# Density of states from a configurational-temperature average

## Problem

A system has the potential energy $U(\mathbf x)$, with $\mathbf x\in\mathbb R^f$ and $f\ge 2$. Its configurational density of states is
$$g(E)=\int \delta\big(U(\mathbf x)-E\big)\,d^fx .$$

1. Express $d\ln g/dE$ as an average over configurations with $U=E$.
2. Relate this average to the ratio $\langle\nabla^2U\rangle_E/\langle|\nabla U|^2\rangle_E$, and find the condition under which the two differ by $O(1/N)$ for $N$ particles.
3. Show that a run whose weight depends on $U$ alone supplies the averages, and recover $\ln g$ from them.
4. Evaluate the results for an isotropic harmonic well in $f$ dimensions, and give numbers for a group of atoms in a model semiconductor crystal.

## Premises and conventions

**P1.** $U$ is twice continuously differentiable.

**P2.** $I$ is an open energy interval. For every $[E_1,E_2]\subset I$ the set $\{E_1\le U\le E_2\}$ is compact and contains no point with $\nabla U=0$. For every $E\in I$ the level set $S_E=\{U=E\}$ is not empty.

**P3.** The run samples the normalised density $\rho(\mathbf x)=w(U(\mathbf x))/Z$ with finite $Z$. The function $w$ is positive and continuously differentiable on $I$. Averages along the run converge to averages over $\rho$.

The average at fixed potential energy is
$$\langle A\rangle_E=\frac{1}{g(E)}\int\delta(U-E)\,A\,d^fx .$$
Momenta are not included in $g$. Since $g$ carries a dimension, $\ln g$ is determined through ratios $g(E_2)/g(E_1)$. The slope is written $\beta(E)=d\ln g/dE$, and the configurational temperature $T_c$ is defined by $\beta=1/(k_BT_c)$ where $\beta>0$.

## Solution

### Step 1. Surface form of the averages

By P2, $|\nabla U|>0$ on every level set in $I$. The coarea formula then gives, for continuous $A$,
$$\int_{E_1<U<E_2}A\,d^fx=\int_{E_1}^{E_2}dE\int_{S_E}\frac{A}{|\nabla U|}\,dS .$$
The inner integral is the meaning of the delta function:
$$g(E)\langle A\rangle_E=\int_{S_E}\frac{A}{|\nabla U|}\,dS. \tag{1}$$
With $A=1$ this gives $g(E)>0$, because $S_E$ is a non-empty regular surface.

The right side of (1) is continuous in $E$. To see this, define
$$\mathbf v=\frac{\nabla U}{|\nabla U|^2},$$
which is continuously differentiable on the energy shell, and follow the flow $d\mathbf x/ds=\mathbf v$. Along it
$$\frac{dU}{ds}=\nabla U\cdot\mathbf v=1 ,$$
so a point that starts on $S_E$ lies on $S_{E+s}$ after the flow parameter $s$. The trajectory stays in a compact shell on which $\mathbf v$ is bounded, hence it exists until the end of the shell is reached. The reversed flow is the inverse map. The flow therefore maps $S_E$ one-to-one onto $S_{E+s}$, with a surface Jacobian that is continuous in $s$. Transporting the integral in (1) back to $S_E$ shows its continuity.

### Step 2. An identity for any vector field

Let $\mathbf B$ be a continuously differentiable vector field on the shell $\Omega=\{E_1<U<E_2\}$ and its boundary. The outward unit normal is $+\nabla U/|\nabla U|$ on $S_{E_2}$ and $-\nabla U/|\nabla U|$ on $S_{E_1}$, since $U$ increases from $E_1$ to $E_2$ across the shell. The divergence theorem reads
$$\int_\Omega\nabla\cdot\mathbf B\,d^fx=\int_{S_{E_2}}\frac{\mathbf B\cdot\nabla U}{|\nabla U|}\,dS-\int_{S_{E_1}}\frac{\mathbf B\cdot\nabla U}{|\nabla U|}\,dS .$$
Equation (1) turns both sides into averages:
$$\int_{E_1}^{E_2}g\,\langle\nabla\cdot\mathbf B\rangle_E\,dE=g(E_2)\langle\mathbf B\cdot\nabla U\rangle_{E_2}-g(E_1)\langle\mathbf B\cdot\nabla U\rangle_{E_1}.$$
The integrand on the left is continuous by Step 1. Differentiation with respect to the upper limit gives
$$\frac{d}{dE}\Big[g\,\langle\mathbf B\cdot\nabla U\rangle_E\Big]=g\,\langle\nabla\cdot\mathbf B\rangle_E. \tag{2}$$

### Step 3. The slope of $\ln g$

Choose $\mathbf B=\mathbf v$. Then $\mathbf B\cdot\nabla U=1$, and (2) becomes $g'=g\,\langle\nabla\cdot\mathbf v\rangle_E$. Division by $g>0$ yields
$$\boxed{\;\beta(E)=\frac{d\ln g}{dE}=\left\langle\nabla\cdot\frac{\nabla U}{|\nabla U|^2}\right\rangle_E\;} \tag{3}$$

For evaluation, write $U_i=\partial_iU$ and $U_{ij}=\partial_i\partial_jU$. Since $\partial_i|\nabla U|^2=2\sum_jU_{ij}U_j$, the product rule gives
$$D(\mathbf x)\equiv\nabla\cdot\mathbf v=\frac{\nabla^2U}{|\nabla U|^2}-\frac{2\sum_{ij}U_iU_{ij}U_j}{|\nabla U|^4}. \tag{4}$$
The function $D$ requires the first and second derivatives of $U$ at the sampled configuration.

### Step 4. The ratio of averages and its correction

Choose $\mathbf B=\nabla U$ in (2), and define
$$G(E)=\langle|\nabla U|^2\rangle_E,\qquad L(E)=\langle\nabla^2U\rangle_E .$$
The result is $(gG)'=gL$. Both $g$ and $gG$ are differentiable and $g>0$, so $G$ is differentiable too. Expanding the product and dividing by $gG>0$ gives
$$\boxed{\;\beta(E)=\frac{L(E)}{G(E)}-\frac{d\ln G}{dE}\;} \tag{5}$$

For $N$ particles, set $\varepsilon=E/N$ and write $G(E)=N\gamma_N(\varepsilon)$. Assume that on the considered range of $\varepsilon$
$$\left|\frac{\gamma_N'(\varepsilon)}{\gamma_N(\varepsilon)}\right|\le C,$$
with a constant $C$ independent of $N$. The chain rule gives
$$\frac{d\ln G}{dE}=\frac{1}{N}\,\frac{\gamma_N'(\varepsilon)}{\gamma_N(\varepsilon)},$$
and therefore
$$\beta(E)=\frac{\langle\nabla^2U\rangle_E}{\langle|\nabla U|^2\rangle_E}+O\!\left(\frac1N\right)\qquad\text{at fixed }E/N. \tag{6}$$

Integration of (5) shows what the ratio alone produces:
$$\int_{E_1}^{E_2}\frac{L}{G}\,dE=\ln\frac{g(E_2)}{g(E_1)}+\ln\frac{G(E_2)}{G(E_1)}. \tag{7}$$
The integrated ratio thus determines $\ln(gG)$. Subtracting the last term, which comes from the same run, restores $\ln g$.

### Step 5. Independence of the sampling weight

Consider the configurations of the run that fall in a window $E<U<E+\eta$. By Step 1 the mean of a continuous $A$ over them is
$$\frac{\int_{E<U<E+\eta}w(U)\,A\,d^fx}{\int_{E<U<E+\eta}w(U)\,d^fx}=\frac{\int_E^{E+\eta}w(E')\,g(E')\,\langle A\rangle_{E'}\,dE'}{\int_E^{E+\eta}w(E')\,g(E')\,dE'} .$$
The normalisation $Z$ has cancelled. All integrands are continuous, so for $\eta\to0$ the quotient tends to
$$\frac{w(E)\,g(E)\,\langle A\rangle_E}{w(E)\,g(E)}=\langle A\rangle_E .$$
The weight cancels because it is constant on a level set. Canonical weights and flat-histogram weights therefore give the same $\beta(E)$.

### Step 6. Integration over bins

Divide $[E_1,E_2]\subset I$ into bins of width $\Delta$. Let $m_j$ be the midpoint of bin $j$ and let $p=wg$. The mean of $D$ over the visits to bin $j$ converges to
$$b_j=\frac{\int_jp\,\beta\,dE}{\int_jp\,dE}. \tag{8}$$

**Flat histogram.** If $w\propto1/g$ in the bin, then $p$ is constant there and
$$\Delta\,b_j=\int_j\beta\,dE ,$$
which is the increment of $\ln g$ across the bin for any $\Delta$.

**General weight.** Assume in addition that $\beta$ is twice continuously differentiable. Within the bin
$$\beta(E)=\beta(m_j)+\beta'(m_j)(E-m_j)+O(\Delta^2).$$
The $p$-weighted mean of the linear term contains
$$\int_j(E-m_j)\,p\,dE=\int_j(E-m_j)\,[p(E)-p(m_j)]\,dE,$$
because $E-m_j$ integrates to zero over the bin. Step 3 shows that $g'$ is continuous, so $p$ is continuously differentiable, and the right side is at most $\max|p'|\,\Delta^3/12$ in magnitude. The denominator of (8) is at least $\Delta\min p$, with $\min p>0$. Hence $b_j=\beta(m_j)+O(\Delta^2)$.

The linear term also vanishes in the plain integral, so $\int_j\beta\,dE=\Delta\,\beta(m_j)+O(\Delta^3)$. Each bin then contributes an error $O(\Delta^3)$, and there are $(E_2-E_1)/\Delta$ bins:
$$\boxed{\;\ln\frac{g(E_2)}{g(E_1)}=\sum_j\Delta\,b_j+O(\Delta^2)\;} \tag{9}$$

### Step 7. Isotropic harmonic well

Let $n$ atoms be bound to their lattice sites by isotropic springs with one common force constant $k>0$. The vector $\mathbf x$ collects the Cartesian displacements, so $f=3n$ and
$$U=\tfrac12kr^2,\qquad r^2=\sum_{i=1}^fx_i^2 .$$
The one critical point is $\mathbf x=0$, with $U=0$. The level sets with $E>0$ are spheres, so P1 and P2 hold on $I=(0,\infty)$. The derivatives are
$$\nabla U=k\mathbf x,\qquad|\nabla U|^2=k^2r^2=2kU,\qquad\nabla^2U=kf,\qquad U_{ij}=k\delta_{ij}.$$
Equation (4) gives
$$D=\frac{kf}{k^2r^2}-\frac{2k\,k^2r^2}{k^4r^4}=\frac{f-2}{kr^2}=\frac{f/2-1}{U}.$$
This function is constant on each level set, so its average there equals its value:
$$\boxed{\;\beta(E)=\frac{f/2-1}{E},\qquad\ln\frac{g(E_2)}{g(E_1)}=\left(\frac f2-1\right)\ln\frac{E_2}{E_1}\;} \tag{10}$$

**Direct check.** The region $U<E$ is a ball of radius $\sqrt{2E/k}$ and volume
$$V(E)=\frac{\pi^{f/2}}{\Gamma(f/2+1)}\left(\frac{2E}{k}\right)^{f/2}.$$
Differentiation gives
$$g(E)=\frac{dV}{dE}=\left(\frac{2\pi}{k}\right)^{f/2}\frac{E^{f/2-1}}{\Gamma(f/2)},$$
whose logarithmic derivative is again $(f/2-1)/E$.

**Ratio of averages.** Here $L=kf$ and $G=2kE$, so $L/G=f/(2E)$ and $d\ln G/dE=1/E$. Their difference reproduces (10), as (5) requires. With $N=n$ the correction is $1/(N\varepsilon)$, in agreement with (6) for $\varepsilon$ bounded away from zero.

### Step 8. Numerical illustration

Take 8 atoms of the model crystal, hence $f=$ 24 and $f/2-1=$ 11. The potential energy is to be covered from $E_1=$ 0.3 eV to $E_2=$ 0.6 eV. The force constant cancels in every quantity below.

At the lower end, (10) gives $\beta(E_1)=$ 36.7 eV⁻¹, which corresponds to $T_c=$ 316 K. At the upper end, $\beta(E_2)=$ 18.3 eV⁻¹ and $T_c=$ 633 K.

Now let a canonical run at $T=$ 400 K supply the averages. Its weight is $w=e^{-U/(k_BT)}$, so
$$p(E)\propto E^{f/2-1}e^{-E/(k_BT)} .$$
Four bins of width $\Delta=$ 0.0750 eV are used. The table lists the long-run limits $b_j$ from (8), without statistical noise, beside the increments of $\ln g$ from (10).

| Bin (eV) | $b_j$ (eV⁻¹) | $\Delta\,b_j$ | Increment from (10) |
|---|---:|---:|---:|
| 0.300 to 0.375 | 32.56 | 2.4421 | 2.4546 |
| 0.375 to 0.450 | 26.81 | 2.0107 | 2.0055 |
| 0.450 to 0.525 | 22.75 | 1.7060 | 1.6957 |
| 0.525 to 0.600 | 19.74 | 1.4803 | 1.4688 |
| Sum | | 7.6391 | 7.6246 |

The binned sum differs from the analytic value by 0.014, which is the finite-width error of (9). A flat-histogram run with the same four bins would have the long-run sum 7.6246, by the first case of Step 6.

The density of states grows between the two energies by the factor $g(E_2)/g(E_1)=$ 2048. The integrated ratio $L/G$ gives 8.3178 instead of 7.6246. Its excess is $\ln[G(E_2)/G(E_1)]=\ln(E_2/E_1)=$ 0.6931, and subtracting it as in (7) returns

$$\ln\frac{g(E_2)}{g(E_1)}=\left(\frac f2-1\right)\ln\frac{E_2}{E_1},$$

with the value **7.6246** for this model.

Step 4 is illustrated by plotting $\ln[g(E)/g(E_1)]$ from (10) and the integrated ratio $L/G$ against the upper energy $E$, for 8 atoms and $E_1=$ 0.3 eV; the points are the running sums of $\Delta\,b_j$ from the canonical run at 400 K, with bins of width 0.0750 eV. The integrated ratio rises above the analytic curve by $\ln(E/E_1)$, a gap that widens with $E$, whereas the binned sums stay close to the analytic curve.

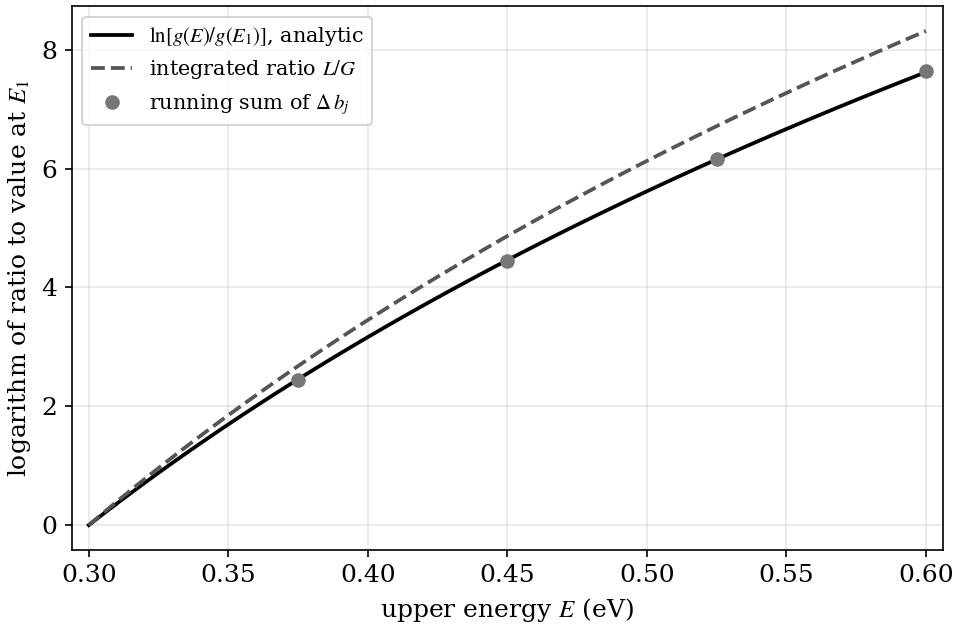

